## High-frequency width of the ion energy distribution

An ion that needs many rf periods to cross a sheath gains, per unit length, alternately more and less energy than the mean field would give it. These deviations nearly cancel, and the remainder depends on the phase at which the ion strikes the electrode. The derivation below finds this remainder, bounds its error, and obtains the energy spread.

### Premises and conventions

The sheath occupies $0\le x\le s$, with the plasma edge at $x=0$ and the electrode at $x=s$. The width $s$ is fixed. The field points towards the electrode and has the Child-law shape, modulated in amplitude:

$$
E(x,t)=\frac{4}{3s}\left(\frac{x}{s}\right)^{1/3}\left[V_0+V_1\cos\omega t\right],\qquad 0<V_1<V_0 .
$$

Its integral over the sheath is $V_0+V_1\cos\omega t$, so $V_0$ is the mean sheath voltage and $V_1$ is the amplitude, not the peak-to-peak value, of its rf part.

Ions have mass $M$ and charge $+e$, and they make no collisions. They enter at rest at $x=0$, at every phase of the rf cycle. Since the field vanishes at $x=0$, remaining there would also satisfy the equation of motion; the solution taken is the one that leaves the edge at once. The width $\Delta E$ is the difference between the greatest and the least impact energy over all entry phases.

Define

$$
\beta=\frac{V_1}{V_0},\qquad \tau_i=3s\sqrt{\frac{M}{2eV_0}},\qquad \Omega=\omega\tau_i .
$$

The limit sought is $\Omega\to\infty$ at fixed $\beta<1$.

### Energy and phase along the path

Use $p=(x/s)^{1/3}$ as the position variable, running from 0 to 1, and let $\theta(p)$ be the value of $\omega t$ when the ion passes $p$. Since $dx=3sp^2\,dp$, the work done by the field in a step $dp$ is

$$
eE\,dx=4eV_0\,p^3(1+\beta\cos\theta)\,dp .
$$

Write the kinetic energy as $K=eV_0\,p^4Q(p)$. Integrating the work from the edge gives

$$
Q(p)=\frac{4}{p^4}\int_0^p q^3\left[1+\beta\cos\theta(q)\right]dq . \tag{1}
$$

The weight $4q^3/p^4$ integrates to 1 over $0\le q\le p$, so $Q$ is an average of $1+\beta\cos\theta$, and

$$
1-\beta\le Q\le 1+\beta .
$$

Differentiating $p^4Q$ gives

$$
p\,\frac{dQ}{dp}=4(1+\beta\cos\theta-Q). \tag{2}
$$

The velocity is $\dot x=3sp^2\dot p$, and it also equals $\sqrt{2K/M}=\sqrt{2eV_0/M}\;p^2\sqrt Q$. Hence $\dot p=\sqrt Q/\tau_i$, and

$$
\frac{d\theta}{dp}=\frac{\Omega}{\sqrt Q}. \tag{3}
$$

Without modulation $Q=1$, and the ion crosses from $p=0$ to $p=1$ in the time $\tau_i$. This identifies $\tau_i$ as the transit time in the mean field.

### Every arrival phase occurs

Let two ions enter at phases $\varphi_1$ and $\varphi_2$, and let $D(p)$ be the largest value of $|\theta_1-\theta_2|$ between 0 and $p$. Equation (1) gives $|Q_1-Q_2|\le\beta D(p)$. Since both $Q$ are at least $1-\beta$, equation (3) then gives

$$
D(p)\le|\varphi_1-\varphi_2|+C\int_0^pD(q)\,dq,\qquad C=\frac{\beta\,\Omega}{2(1-\beta)^{3/2}} .
$$

By Grönwall's inequality, $D(1)\le|\varphi_1-\varphi_2|\,e^{C}$. The arrival phase $\theta_a=\theta(1)$ is therefore a continuous function of the entry phase. Adding $2\pi$ to the entry phase adds $2\pi$ to $\theta_a$, because the field is periodic. A continuous function with this property takes every value, so $\sin\theta_a$ covers the whole interval from $-1$ to $1$.

### The oscillating work integral

Let $Q_a=Q(1)$. The impact energy is $K_a=eV_0Q_a$, and equation (1) at $p=1$ reads

$$
Q_a=1+4\beta\int_0^1p^3\cos\theta\,dp .
$$

Equation (3) gives $\cos\theta\,dp=(\sqrt Q/\Omega)\,d(\sin\theta)$. Integration by parts yields

$$
\int_0^1p^3\cos\theta\,dp=\frac{1}{\Omega}\left[\sqrt{Q_a}\,\sin\theta_a-R\right],\qquad
R=\int_0^1\sin\theta\,\frac{d(p^3\sqrt Q)}{dp}\,dp . \tag{4}
$$

The derivative follows from equation (2):

$$
\frac{d(p^3\sqrt Q)}{dp}=3p^2\sqrt Q+\frac{p^3}{2\sqrt Q}\frac{dQ}{dp}
=p^2\left[\sqrt Q+\frac{2(1+\beta\cos\theta)}{\sqrt Q}\right].
$$

To show that $R$ is itself of order $1/\Omega$, use equation (3) again, in the forms $\sin\theta\,dp=-(\sqrt Q/\Omega)\,d(\cos\theta)$ and $2\sin\theta\cos\theta\,dp/\sqrt Q=d(\sin^2\theta)/\Omega$:

$$
R=-\frac1\Omega\int p^2(Q+2)\,d(\cos\theta)+\frac{\beta}{\Omega}\int p^2\,d(\sin^2\theta),
$$

where both integrals run along the path from $p=0$ to $p=1$. Integrate each by parts. By equation (2),

$$
\frac{d}{dp}\left[p^2(Q+2)\right]=2p\,(4+2\beta\cos\theta-Q),
$$

which lies between 0 and $6p(1+\beta)$. The first integral is thus at most $(3+\beta)+(3+3\beta)=6+4\beta$ in magnitude. The second equals $\sin^2\theta_a-\int_0^12p\sin^2\theta\,dp$, which is at most 1 in magnitude. Therefore

$$
|R|\le B,\qquad B=\frac{6+5\beta}{\Omega}. \tag{5}
$$

### The width

Equation (4) gives

$$
Q_a-1=\frac{4\beta}{\Omega}\left[\sqrt{Q_a}\,\sin\theta_a-R\right].
$$

Since $\sqrt{Q_a}\le\sqrt{1+\beta}$, it follows that $|Q_a-1|\le(4\beta/\Omega)(\sqrt{1+\beta}+B)$. Moreover $|\sqrt{Q_a}-1|\le|Q_a-1|$. Replacing $\sqrt{Q_a}$ by 1 in the bracket therefore gives

$$
K_a=eV_0+\frac{4eV_1}{\Omega}\left(\sin\theta_a+r\right),\qquad
|r|\le\delta=B+\frac{4\beta}{\Omega}\left(\sqrt{1+\beta}+B\right). \tag{6}
$$

The greatest value of $\sin\theta_a+r$ lies within $\delta$ of $1$, and the least lies within $\delta$ of $-1$. The full width is thus $8eV_1/\Omega$ with a relative error of at most $\delta$. For fixed $\beta$, $\delta$ tends to zero as $1/\Omega$. Inserting $\Omega=3\omega s\sqrt{M/(2eV_0)}$ gives the high-frequency result

$$
\boxed{\Delta E\simeq\frac{8eV_1}{\omega\tau_i}=\frac{8eV_1}{3\omega s}\left(\frac{2eV_0}{M}\right)^{1/2}},\qquad \omega\tau_i\to\infty .
$$

At fixed voltages, frequency and sheath width, the spread varies as $M^{-1/2}$.

### Illustration: Xe⁺ at 13.56 MHz

Consider Xe⁺ ions of mass 131.29 amu in a model sheath with mean voltage $V_0=$ 300 V. The rf amplitude $V_1=$ 200 V and the sheath width $s=$ 10 mm are assumed. Then

$$
\left(\frac{2eV_0}{M}\right)^{1/2}=21.0\ \text{km/s},\qquad
\tau_i=1.43\ \mu\text{s},\qquad
\omega\tau_i=122 .
$$

The boxed formula gives

$$
\Delta E=13.1\ \text{eV}.
$$

To leading order, the impact energies of this model extend from 293.4 eV to 306.6 eV. The bound in equation (6) is $\delta=$ 0.11, so the width for these premises lies within that fraction of the stated value.

The error bound in equation (6) encloses the width between two limits, plotted here with the boxed formula against the rf frequency for Xe⁺, with $V_0=$ 300 V, $V_1=$ 200 V and $s=$ 10 mm held fixed. As the frequency rises, the width falls as $1/\omega$ and the limits close in on the boxed formula.

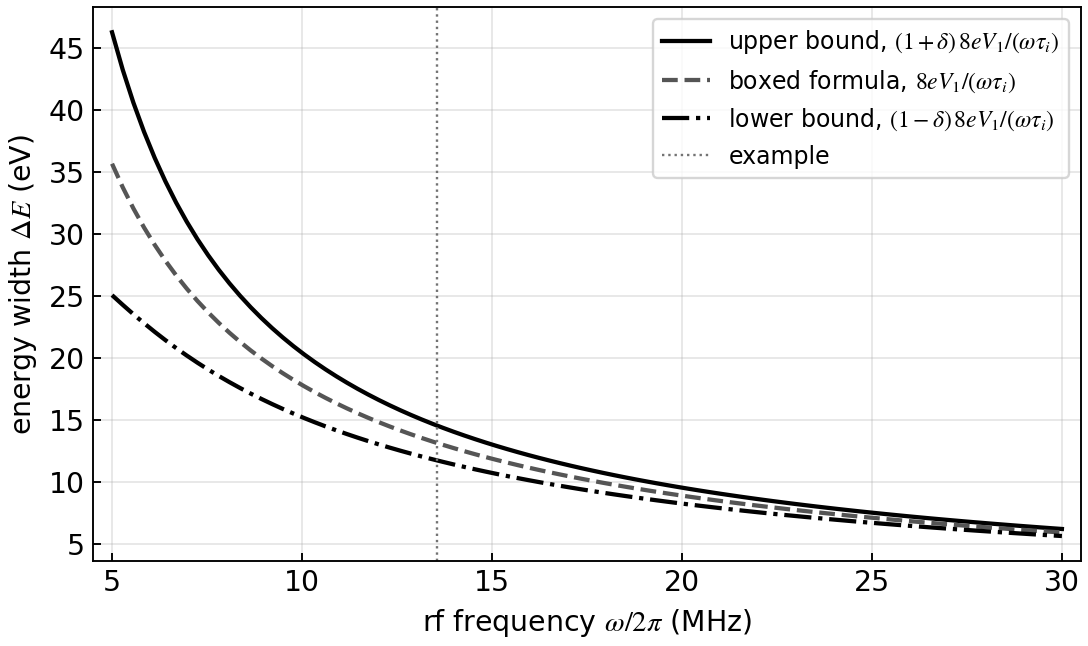

